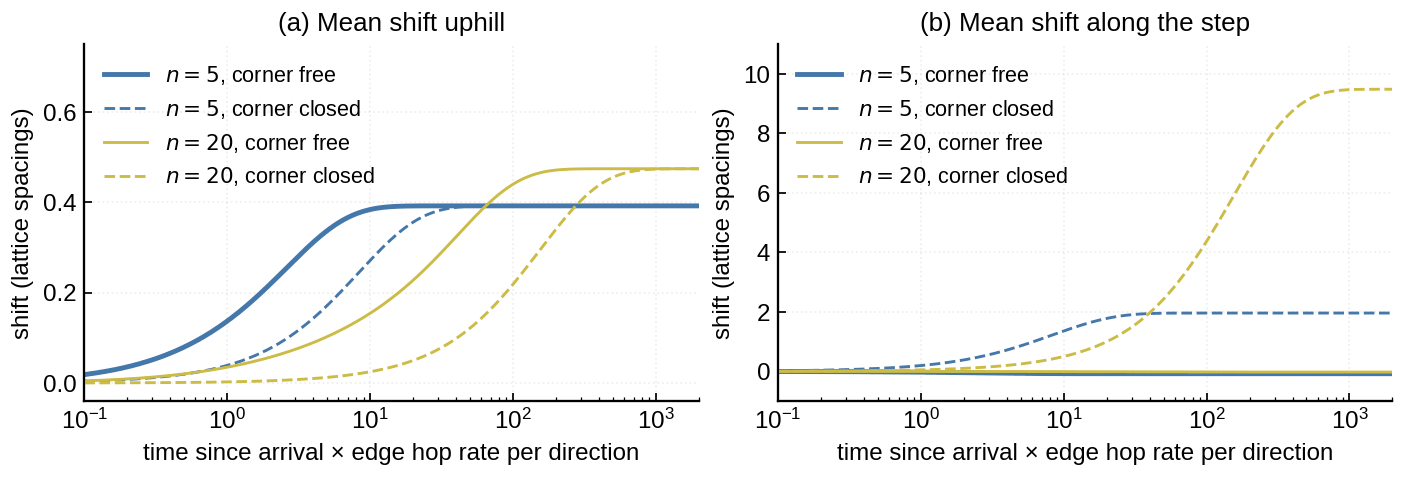

The curves come from an exact random-walk model of a single atom diffusing along a crystal step. The step consists of straight segments of $n$ sites, each ending in a kink where the atom stops for good. Atoms arrive with equal probability at every site. With the corner closed, the far end of the segment reflects them.

Use the two dashed curves in panel (b) to predict a new case: $n=40$, corner closed. What is the final mean shift along the step, and at what value on the time axis is half of it reached?

- **A.** 0.5 spacings, half reached near 450
- **B.** 20 spacings, half reached near 220
- **C.** 20 spacings, half reached near 450
- **D.** 38 spacings, half reached near 450

**Answer: C.** The plateau is the average distance from an arrival site to the kink, about $(n-1)/2$, so doubling a long segment roughly doubles it. The time follows diffusion: twice the distance takes about four times as long. Find where the yellow dashed curve passes half its plateau, just beyond $10^2$, and multiply by four. The blue dashed curve supports the rule: its half-height lies near 6, so a fourfold longer segment takes about 18 times as long. The simple square gives 16; measuring length from the kink to the reflecting end, $n-\tfrac12$, gives $(19.5/4.5)^2\approx19$.

**Why the others fail**

- **A** has the right time but the wrong direction of motion. It is the *uphill* shift, as in panel (a). The segments run almost perpendicular to the uphill direction, so only about $1/n$ of the shift along the step counts there: $19.5/40\approx0.49$.
- **B** scales time linearly with length, as for an atom moving steadily towards the kink. A random walker retraces much of its path.
- **D** applies the square to the distance as well. The farthest site is only 39 spacings from the kink, so an average of 38 would require nearly every atom to arrive at the far end.